The Jacobian of the SCF map and the role of the gap: SCF against gradient descent

1. Premises and notation

Consider a closed-shell system with N doubly occupied real orbitals in an orthonormal basis of n > N functions. Its state is the density matrix of one spin, a real n × n matrix P in the set

𝓜 = {P : P = Pᵀ, P² = P, tr P = N}.   (1)

Matrices carry the inner product ⟨B, C⟩ = tr(BᵀC), and [B, C] = BC − CB. The energy E(P) is defined as half the total electronic energy and is taken to be a smooth function on the symmetric matrices. Its gradient is the Fock matrix F(P). At a reference point P*, with F* = F(P*), the derivative of F is a linear map G:

δE = ⟨F(P), δP⟩,   F(P* + δP) = F* + G(δP) + O(δP²).   (2)

Since G is a second derivative of E, it is symmetric: ⟨B, G(C)⟩ = ⟨G(B), C⟩. In restricted Hartree–Fock theory, with the one-electron matrix h and the two-electron integrals (pq|rs), where p and q belong to the first electron,

E = tr(hP) + ½ tr(P G(P)),   F = h + G(P),
G(P)_pq = Σ_rs [2(pq|rs) − (pr|qs)] P_rs.   (3)

Three premises are made about the point P* of 𝓜. First, it commutes with F*, so that the two matrices have common orthonormal eigenvectors, the orbitals, with orbital energies ε_1 ≤ … ≤ ε_n. Second, it obeys the aufbau rule: P* projects on the N lowest orbitals. Third, the gap is positive. The gap g and the spectral width w are

g = ε_(N+1) − ε_N > 0,   w = ε_n − ε_1.   (4)

Indices i, j denote occupied orbitals and a, b virtual ones. Matrices are written in the orbital basis, in blocks listed row by row with the occupied block first; B_vo is the virtual–occupied block of B. All statements on convergence concern iterations started near P*, and a minimum means a minimum on 𝓜, that is, among real, spin-restricted states.

2. Occupied–virtual rotations and the Hessian

Differentiating P² = P at P* gives P* δP + δP P* = δP. The occupied block of this equation reads 2δP_oo = δP_oo and the virtual block reads 0 = δP_vv, so both diagonal blocks of δP vanish. The off-diagonal blocks are unconstrained. A tangent vector of 𝓜 therefore has the form

T(X) = [[0, Xᵀ], [X, 0]],

where X has the N(n − N) entries X_ai. We treat X as a vector, with X·Y = Σ X_ai Y_ai and |X|² = X·X. For any symmetric matrix B,

⟨T(X), B⟩ = 2 X·B_vo.   (5)

To move on 𝓜, rotate P* with the antisymmetric generator Λ = [[0, −Xᵀ], [X, 0]] and put P(X) = exp(Λ) P* exp(−Λ). The commutator series P* + [Λ, P*] + ½[Λ, [Λ, P*]] + …, with P* = [[1, 0], [0, 0]], gives

P(X) = P* + T(X) + [[−XᵀX, 0], [0, XXᵀ]] + O(|X|³).   (6)

The derivative X ↦ T(X) maps one-to-one onto the tangent space. By the inverse function theorem, X is a system of coordinates on 𝓜 near P*.

Now insert (6) in the Taylor expansion

E(P* + δP) = E(P*) + ⟨F*, δP⟩ + ½⟨δP, G(δP)⟩ + O(δP³).

The first-order term ⟨F*, T(X)⟩ vanishes by (5), because F* is diagonal. Thus P* is a stationary point on 𝓜. Two terms of second order remain. The diagonal blocks in (6), paired with F*, give

−Σ_i ε_i (XᵀX)_ii + Σ_a ε_a (XXᵀ)_aa = Σ_ai (ε_a − ε_i) X_ai².

The term in G gives ½⟨T(X), G(T(X))⟩ = X·G(T(X))_vo, again by (5). We accordingly define two linear operators on the rotations,

(WX)_ai = (ε_a − ε_i) X_ai,   KX = G(T(X))_vo,   (7)

and obtain

E(P(X)) = E(P*) + X·AX + O(|X|³),   A = W + K.   (8)

The operator W is diagonal, with smallest eigenvalue g and largest eigenvalue w, so it is positive definite. The operator K is symmetric, since 2Y·KX = ⟨T(Y), G(T(X))⟩ and G is symmetric. Its norm ‖K‖ is the largest modulus of its eigenvalues. For Hartree–Fock theory, put into (3) the matrix T(X) that has the entry 1 in the positions bj and jb. This gives

K_ai,bj = 4(ai|bj) − (ab|ij) − (aj|bi).   (9)

Because ⟨T(X), T(X)⟩ = 2|X|², the operator A is the Hessian of E on 𝓜 in the matrix inner product. We write A > 0 for positive definiteness. By (8), A > 0 makes P* a strict local minimum, and a negative eigenvalue of A gives a direction in which the energy falls.

3. The derivative of a spectral projector

For a symmetric matrix B with eigenvalues η_1 ≤ … ≤ η_n and η_N < η_(N+1), let Ψ(B) be the projector on the eigenvectors of the N lowest eigenvalues. Riesz's formula expresses Ψ(B) as a contour integral of the resolvent around these N eigenvalues. The same contour serves for all matrices near B, and the resolvent is smooth in B along it. Hence Ψ is smooth near B.

Its derivative follows from two identities. Since Ψ(B) lies in 𝓜, the argument of Section 2 gives δΨ = T(Y) in the eigenbasis of B, for some Y. Since [B, Ψ(B)] = 0, differentiation gives

[B, δΨ] + [δB, Ψ] = 0.

The ai element of the first commutator is (η_a − η_i) Y_ai. That of the second is δB_ai, because Ψ acts as 1 on the index i and as 0 on the index a. Therefore

δΨ = T(Y),   Y_ai = −δB_ai/(η_a − η_i).   (10)

The Roothaan map builds the Fock matrix and fills its N lowest orbitals:

Φ(P) = Ψ(F(P)).

By the premises, Φ is smooth near P* and Φ(P*) = P*. A displacement δP = T(X) changes the Fock matrix by G(T(X)), whose virtual–occupied block is KX. The denominators in (10) are then the entries of W, and Y = −W⁻¹KX. The Jacobian of the Roothaan map in the coordinates X is

J_R = −W⁻¹K.   (11)

A second use of (10) provides a way back to 𝓜 after a step that leaves it. Define Π(B) = Ψ(−B), the projector on the eigenvectors of the N largest eigenvalues of B. It leaves each point of 𝓜 fixed. The matrix −P* has the eigenvalue −1 on the occupied space and 0 on the virtual space, so all denominators in (10) equal 1, and

Π(P* + δB) = P* + T(δB_vo) + O(δB²).   (12)

To first order, Π keeps the off-diagonal blocks of a displacement and removes the diagonal ones.

4. The two iterations and their Jacobians

Damped SCF, with a dimensionless step β > 0, is the iteration

P_(k+1) = Π(P_k + β[Φ(P_k) − P_k]).

For β = 1 it is the undamped Roothaan iteration. If P_k has the coordinates X, the virtual–occupied block of the argument of Π is X + β(−W⁻¹KX − X) to first order. By (12) this is the new coordinate vector, so

J_SCF = 1 − β(1 + W⁻¹K) = 1 − βW⁻¹A.   (13)

If Π is omitted, the iterates leave 𝓜 and the error has the form T(X) + Z, with Z block diagonal. By (10), δΦ has no diagonal blocks, so Z is mapped to (1 − β)Z whatever X is. The Jacobian is then block triangular. Its eigenvalues are those of (13) together with 1 − β, which has modulus below 1 for 0 < β ≤ 1.

Gradient descent uses the orthogonal projection of F(P) on the tangent space at P. This projection keeps the blocks that connect the range of P with its complement:

D(P) = PF(1 − P) + (1 − P)FP = [P, [P, F(P)]].

With a step τ > 0, which has the dimension of an inverse energy, projected gradient descent is

P_(k+1) = Π(P_k − τD(P_k)).

Since D(P*) = 0, the point P* is again a fixed point. The product rule gives

δD = [δP, [P*, F*]] + [P*, [δP, F*]] + [P*, [P*, δF]].

The first term is zero by the first premise. For the other two, note that [P*, B]_ai = −B_ai for any B. With δP = T(X) we have [δP, F*]_ai = −(ε_a − ε_i) X_ai, so the second term contributes WX to the virtual–occupied block. The third contributes δF_vo = KX. Hence δD_vo = AX, and (12) gives

J_GD = 1 − τ(W + K) = 1 − τA.   (14)

Equations (13) and (14) show that, to first order about P*, damped SCF is gradient descent with the preconditioner W⁻¹.

5. Convergence and the best step

The operator W⁻¹A need not be symmetric, but it is similar to a symmetric one:

S = W^(1/2) (W⁻¹A) W^(−1/2) = W^(−1/2) A W^(−1/2).   (15)

Let λ_min and λ_max be the extreme eigenvalues of S, which are those of 1 + W⁻¹K, and let α_min and α_max be those of A. The Jacobian J_GD is symmetric in the norm |X|, and J_SCF is symmetric in the norm |W^(1/2)X|. In its own norm, each has an operator norm equal to its spectral radius:

ρ_SCF = max(|1 − βλ_min|, |1 − βλ_max|),
ρ_GD = max(|1 − τα_min|, |1 − τα_max|).   (16)

Let r_k be the error of the kth iterate in the appropriate norm. Both maps are smooth, so Taylor's theorem gives r_(k+1) ≤ (ρ + Cr_k) r_k near P*, with a constant C. If ρ < 1, choose a ball on which ρ + Cr stays below a fixed number smaller than 1. The ball is mapped into itself, and the error in it falls geometrically, with an asymptotic factor of at most ρ per step. We call this case linear convergence. If ρ > 1, the theorem on linearised stability makes P* unstable: there are starting points arbitrarily near P* whose iterates leave a fixed neighbourhood of it. The case ρ = 1 is not decided by the Jacobian and is excluded from the statements below.

By (15), S and A are congruent. Sylvester's law of inertia then gives them the same numbers of positive, zero and negative eigenvalues. If A has a negative eigenvalue, both Jacobians have an eigenvalue above 1 for every positive step, and P* is unstable under both iterations. If A > 0, then S > 0, and (16) gives linear convergence if and only if

β < 2/λ_max for SCF,   τ < 2/α_max for gradient descent.   (17)

With small enough steps, the two methods thus converge to the same nondegenerate minima among the points that satisfy the premises.

Take A > 0 from here on. The radius ρ_SCF is the larger of 1 − βλ_min, which falls with β, and βλ_max − 1, which rises. It is least where the two are equal, at β = 2/(λ_min + λ_max). In the same way the best τ is 2/(α_min + α_max). At these steps

ρ = (κ − 1)/(κ + 1),   (18)

where κ is the condition number of the method,

κ_SCF = λ_max/λ_min,   κ_GD = α_max/α_min.

For κ > 1, the linearised iteration reduces every initial error by at least a factor f once the number of steps satisfies

k ≥ ln f / ln[(κ + 1)/(κ − 1)].   (19)

The denominator equals 2 artanh(1/κ) = 2/κ + O(κ⁻³). For large κ the required number of steps therefore grows as (κ/2) ln f.

6. The undamped iteration

For β = 1, equation (16) gives ρ_SCF < 1 if and only if every eigenvalue of S lies strictly between 0 and 2, that is, S > 0 and 2 − S > 0. The first condition is equivalent to W + K > 0. For the second, (15) gives

2 − S = W^(−1/2) (W − K) W^(−1/2),

which is congruent to W − K. Hence the undamped Roothaan iteration converges linearly at P* if and only if

W + K > 0 and W − K > 0.   (20)

The first inequality says that P* is a nondegenerate minimum. The second is a further demand made by the algorithm. If W − K has a negative eigenvalue, then λ_max > 2, and J_R has the eigenvalue 1 − λ_max < −1. The component of the linearised error along its eigenvector changes sign and grows at each step, even when P* is a minimum.

A sufficient condition follows from X·WX ≥ g|X|² and |X·KX| ≤ ‖K‖|X|². These give X·(W ± K)X ≥ (g − ‖K‖)|X|², so that

‖K‖ < g   (21)

guarantees (20). Under this condition the spectral radius obeys ρ_SCF ≤ ‖W⁻¹‖‖K‖ = ‖K‖/g < 1.

7. Dependence on the gap

The triangle inequality bounds the operator that governs gradient descent:

α_max ≤ w + ‖K‖.   (22)

No inverse of the gap appears here. For SCF, substitute Y = W^(1/2)X in the Rayleigh quotient Y·SY/Y·Y. It follows that λ_min and λ_max are the minimum and the maximum of

Q(X) = X·AX / X·WX.

For a unit vector X the numerator lies between α_min and α_max, and the denominator lies between g and w. Thus α_min/w ≤ Q ≤ α_max/g.

Two trial vectors supply bounds in the other direction. Let X_g be the unit rotation between the highest occupied and the lowest virtual orbital. Its denominator is g, so

λ_max ≥ Q(X_g) = 1 + X_g·KX_g/g ≥ α_min/g.

The unit rotation between the lowest occupied and the highest virtual orbital has the denominator w, so λ_min ≤ α_max/w. Together,

α_min/g ≤ λ_max ≤ α_max/g,   α_min/w ≤ λ_min ≤ α_max/w.   (23)

Dividing the first pair of bounds by the second gives

(w/g)/κ_GD ≤ κ_SCF ≤ (w/g) κ_GD.   (24)

Now consider a family of problems in which g → 0 while

‖K‖ ≤ K₀,   0 < w₀ ≤ w ≤ w₁,   α_min ≥ α₀ > 0,   (25)

with fixed constants K₀, w₀, w₁ and α₀. By (22), κ_GD is at most κ₀ = (w₁ + K₀)/α₀. The single step τ = 1/(w₁ + K₀) gives ρ_GD ≤ 1 − 1/κ₀ throughout the family. For SCF, (24) gives

w₀/(κ₀g) ≤ κ_SCF ≤ w₁κ₀/g.   (26)

The SCF condition number, and by (19) the number of steps at the best damping, therefore grow as 1/g. By (17) and (23), convergence also requires β < 2(g/α₀), and the undamped iteration is unstable once g < α₀/2.

The last premise in (25) implies X_g·KX_g ≥ α₀ − g: the interaction keeps the energy curved along the rotation whose orbital energy difference vanishes. The SCF step divides the gradient along this rotation by g, although the curvature there is at least α₀, and so it overshoots. This premise cannot be dropped. For K = 0 one has S = 1 and A = W, so that κ_SCF = 1 and κ_GD = w/g, and the ranking of the methods is reversed.

A level shift σ > 0 connects the two iterations. Replace Φ(P) by Ψ(F(P) − σP). At P* this lowers the occupied levels by σ, so the denominators in (10) become the entries of W + σ, while the perturbing block becomes (K − σ)X. The Jacobian is

J_σ = −(W + σ)⁻¹(K − σ) = 1 − (W + σ)⁻¹A.   (27)

The arguments of Sections 5 and 6 apply with the preconditioner (W + σ)⁻¹ and the same A. The second condition in (20) becomes W − K + 2σ > 0, and w/g in (24) becomes (w + σ)/(g + σ). For large σ, J_σ = 1 − A/σ + O(σ⁻²), which to this order is gradient descent with τ = 1/σ.

8. Illustration: stretching LiH in a three-orbital model

Take a restricted Hartree–Fock model of the LiH molecule with two valence electrons and three orthonormal basis functions, in the order hydrogen s, lithium s, lithium pσ. The inner electron pair of lithium is part of a fixed core. Then N = 1 and n = 3, and there are two rotations. The one-electron matrix is

h = [[0, −t, −t], [−t, d, 0], [−t, 0, d + Δ]].

The attraction of the other atom's core is taken to be the same in all three orbitals and is absorbed in the zero of energy. Differential overlap is set to zero: (pq|rs) = γ_pr if p = q and r = s, and all other integrals vanish. The value of γ_pr is U_H on hydrogen, U_L for any two functions on lithium, and V between the atoms. At the bond length R,

t = t₀ exp(−R/ℓ),   V = e²/[4πε₀ √(R² + r_c²)],

with e the elementary charge and ε₀ the vacuum permittivity. The assumed parameters are d = 9 eV, Δ = 2 eV, U_H = 13 eV, U_L = 5 eV, t₀ = 10 eV, ℓ = 1 Å and r_c = 2 Å. All numbers below belong to this model. The combination Γ = (U_H − V) + (U_L − V) is positive at every R for these parameters.

The stationary point. Write P = ccᵀ with a unit vector c, and let x = c₁² be the weight on hydrogen. One electron in c produces the potentials

v_H = U_H x + V(1 − x),   v_L = Vx + U_L(1 − x).

With v = diag(v_H, v_L, v_L), equation (3) gives F_pq = h_pq + 2v_pq − γ_pq c_p c_q. The last term, applied to c, cancels one of the two terms vc. The condition Fc = εc therefore becomes Bc = 0, where B = h + v − ε.

Put c = √x (1, 1/z, y). The second and third rows of Bc = 0 give d + v_L − ε = tz and y = t/(tz + Δ). The first gives v_H − ε = t(1/z + y). Eliminating ε and using v_H − v_L = Γx − U_L + V, we find

Γx − (d + U_L − V) + t(z − 1/z − y) = 0,   x = 1/(1 + 1/z² + y²).   (28)

As z runs through the positive numbers, y falls and x rises, and the left side rises from −∞ to +∞. There is thus one positive root, which fixes P*.

The operators W and K. Write c = (cos θ, sin θ cos χ, sin θ sin χ), so that cos²θ = x and tan χ = zy. An orthonormal basis of the virtual space is

u₁ = (−sin θ, cos θ cos χ, cos θ sin χ),   u₂ = (0, −sin χ, cos χ).

Using it in place of the virtual eigenvectors transforms W and K by the same orthogonal matrix and changes none of the eigenvalues needed. With M_ab = u_aᵀBu_b, equations (7) and (9) become

W_ab = u_aᵀ(F − ε)u_b = M_ab + (u_a u_b|cc) − (u_a c|u_b c),
K_ab = 3(u_a c|u_b c) − (u_a u_b|cc).

The product of u₁ and c has the weight −sin θ cos θ on hydrogen and the opposite weight on lithium. The product of u₂ and c has zero total weight on each atom. Hence (u₁c|u₁c) = x(1 − x)Γ, and the other integrals of this type vanish. The integrals (u_a u_b|cc) are the matrix elements of v. They form a diagonal matrix with the entries (1 − x)v_H + xv_L = V + x(1 − x)Γ and v_L. Therefore

W = M + diag(V, v_L),   K = diag(2x(1 − x)Γ − V, −v_L).   (29)

The first row of B is (t(1/z + y), −t, −t), and its lithium block is diag(tz, tz + Δ). Using Bc = 0 and u₁ = [c cos θ − (1, 0, 0)]/sin θ, we obtain

M₁₁ = t(1/z + y)/(1 − x),
M₁₂ = M₂₁ = t(cos χ − sin χ)/sin θ,
M₂₂ = tz + Δ cos²χ.   (30)

Results. The table follows from (28) to (30). The numbers λ are the roots of det(A − λW) = 0. The last two rows give the smallest whole number of steps that satisfies (19) for a reduction of the error by six powers of ten, each method taking its best step.

R (Å) | 1.6 | 6 | 10 | 20
x | 0.779 | 0.868 | 0.829 | 0.802
g (eV) | 10.8 | 2.35 | 1.41 | 0.716
w (eV) | 13.1 | 4.70 | 4.03 | 3.57
‖K‖ (eV) | 5.48 | 2.64 | 2.88 | 4.55
lowest eigenvalue of W − K (eV) | 15.1 | 1.54 | −1.47 | −3.83
α_min (eV) | 5.64 | 2.06 | 2.00 | 2.00
α_max (eV) | 9.43 | 3.16 | 4.30 | 5.27
λ_min | 0.512 | 0.439 | 0.497 | 0.561
λ_max | 0.737 | 1.34 | 3.04 | 7.35
ρ_SCF at β = 1 | 0.488 | 0.561 | 2.04 | 6.35
κ_SCF | 1.44 | 3.06 | 6.11 | 13.1
κ_GD | 1.67 | 1.54 | 2.15 | 2.63
steps, damped SCF | 9 | 21 | 42 | 91
steps, gradient descent | 11 | 9 | 14 | 18

At all four lengths g and α_min are positive, so P* obeys the aufbau rule and is a strict local minimum on 𝓜. At 1.6 Å the condition (21) holds, undamped SCF converges, and SCF has the smaller condition number. At 6 Å the norm of K exceeds the gap, but W − K is still positive definite and undamped SCF still converges; (21) is thus not necessary. At 10 Å and 20 Å the operator W − K has a negative eigenvalue, and the minimum is unstable under the Roothaan map. By (17), convergence there requires β < 0.658 and β < 0.272, respectively.

The limit of a long bond. For V < U_H − d and t → 0, equation (28) gives x = (d + U_L − V)/Γ, which lies between 0 and 1. Then z stays finite, y and χ are of order t, and (30) gives M = diag(0, Δ) + O(t). At t = 0,

W = diag(V, Δ + v_L),   A = diag(2x(1 − x)Γ, Δ).   (31)

The first diagonal entry of W − K is now 2[V − x(1 − x)Γ]. It changes sign where (d + U_L − V)(U_H − d − V) = VΓ. The root of this quadratic below U_H − d is V = 1.84 eV, so with t set to zero the undamped iteration loses its stability at R = 7.58 Å.

As R → ∞, t vanishes exponentially and V as 1/R, so g/V → 1 and the gap closes. The weight x tends to x_∞ = (d + U_L)/(U_H + U_L) = 0.778. The eigenvalues of A tend to Δ and to the larger value α_∞ = 2x_∞(1 − x_∞)(U_H + U_L) = 6.22 eV, while w tends to w_∞ = Δ + U_L(1 − x_∞) = 3.11 eV and K stays bounded. The premises (25) are therefore met for long bonds. By (31), gλ_max → α_∞ and λ_min → Δ/w_∞, so that

κ_GD → α_∞/Δ = 3.11,   gκ_SCF → α_∞w_∞/Δ = 9.68 eV.

The upper bound in (24) is reached in this limit. At 20 Å the product gκ_SCF is 9.39 eV. As the model molecule dissociates, the condition number of gradient descent tends to a constant, while that of SCF grows as 1/g, in proportion to the bond length.

The plot below follows both condition numbers from R = 1.6 Å to 20 Å, with the model parameters held at their assumed values, together with the long-bond forms α_∞w_∞/(gΔ) and α_∞/Δ. SCF has the smaller condition number at the shortest bond, but as the gap closes κ_SCF overtakes κ_GD and approaches α_∞w_∞/(gΔ), rising almost linearly with R. Over the same range κ_GD stays below its limit α_∞/Δ = 3.11.

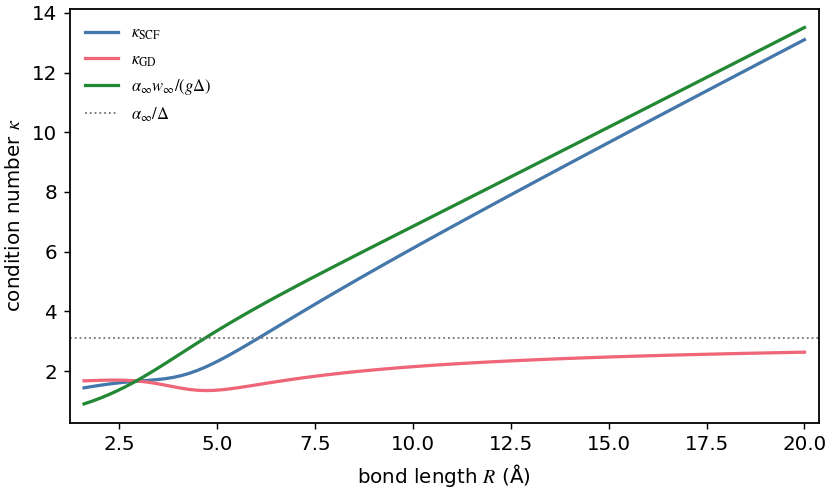

